A metal strip lies on a thin film of boron-doped diamond. Current $I$ arrives in the film under the strip's front edge and leaves upwards through the metal. Two rules govern everything that follows:

- The film potential $V$, measured from the metal, falls along $x$ at a rate proportional to the current $i$ still in the film (Ohm's law along the film).
- That current drains away at a rate proportional to $V$ (Ohm's law across the interface).

The rules assume a uniform, ohmic interface, metal at a single potential, and a thin, uniform film exactly as wide as the metal.

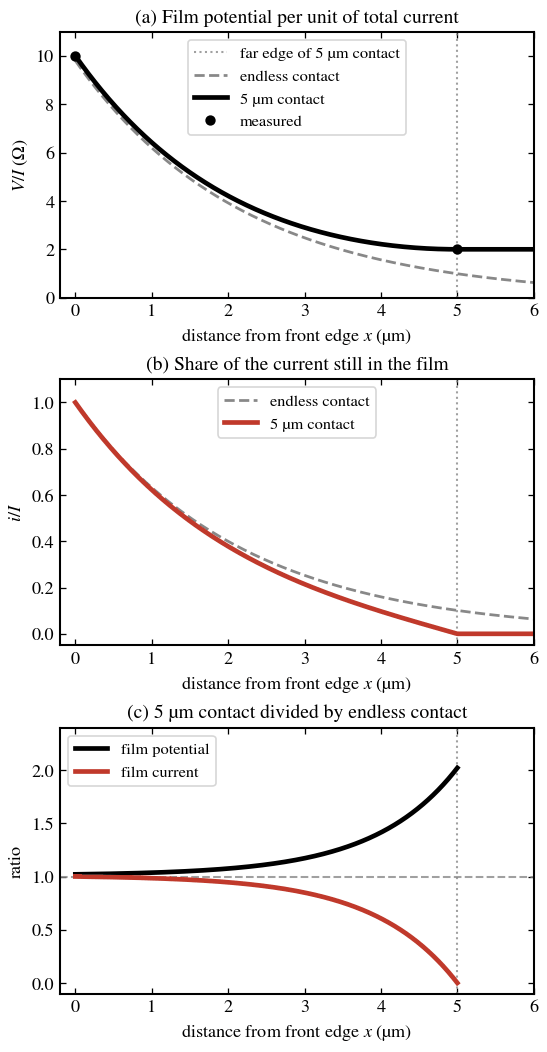

**An endless contact: the dashed curves in (a) and (b).** Each quantity sets the rate at which the other falls. With no far edge, both can shrink in step, as $e^{-x/L_T}$. The transfer length $L_T$ is the distance over which they drop to 0.37 of their front values. Find that height on the dashed curve in (b) and keep the distance in mind.

**An end: the solid curves in (a) and (b).** At 5 µm the metal stops, and the film beyond it carries no current. By the first rule, the black curve must therefore arrive level at the dotted line, and it stays level afterwards.

The red curve arrives differently. It reaches zero with a slope and then turns a corner, because the potential there is still pushing current into the metal right up to the edge. The second rule can be checked by eye. Over the first micrometre the red curve drops by about 0.38, over the last by about 0.10. The average heights of the black curve over the same stretches are about 8 Ω and 2 Ω. Both pairs have a ratio close to 4.

The black curve passes through both measured dots because they were used to fix the model's two unknowns, $L_T$ and the resistance scale. The agreement is no independent test.

**A mirror: panel (c).** To see what the end does, imagine the contact continued to twice its length and fed equally from both sides. By symmetry no current crosses the middle, so the left half behaves exactly like the real contact. Its potential is the sum of two decaying parts: one from the front, and one from the mirror-image feed, which grows towards the far edge. Their currents run in opposite directions and subtract.

Panel (c) divides the result by the endless contact. Call the two parts, after this division, $F$ (forward) and $B$ (backward). Then

$$\text{black}=F+B,\qquad \text{red}=F-B .$$

The forward part has the same shape as the endless curve, so $F$ is constant. The two curves must therefore have the same sum at every $x$. Try it at 4 µm, then at the dotted line.

Their separation, $2B$, isolates the mirror's contribution. As $x$ increases, the backward part grows as $e^{x/L_T}$ while the endless curve in the denominator shrinks as $e^{-x/L_T}$. The gap therefore opens as $e^{2x/L_T}$, twice as fast as either process alone. It is about 0.8 at 4 µm and 2.0 at 5 µm, which gives

$$L_T\approx\frac{2\times1\ \mu\text{m}}{\ln(2.0/0.8)}\approx2.2\ \mu\text{m}.$$

Compare this with the distance you found in (b).

**The small offset at the front.** On the left of (c), red starts at exactly 1, but black starts slightly above it. The backward part still cancels about 1% of the current there. Since the total current is fixed, the forward part must be 1% larger to make up for it. In the potential, that extra 1% and the backward 1% add, leaving black about 2% high.

**A longer contact.** More metal would weaken the backward part at the front, and the offset there would fade. At the far edge, however, the two parts are always equal: their currents cancel and their potentials add. The fork in (c) would move to the right with the edge, but it would still open to zero and very nearly two. Extra length makes the end potential small, yet never brings it down to that of an endless contact at the same place.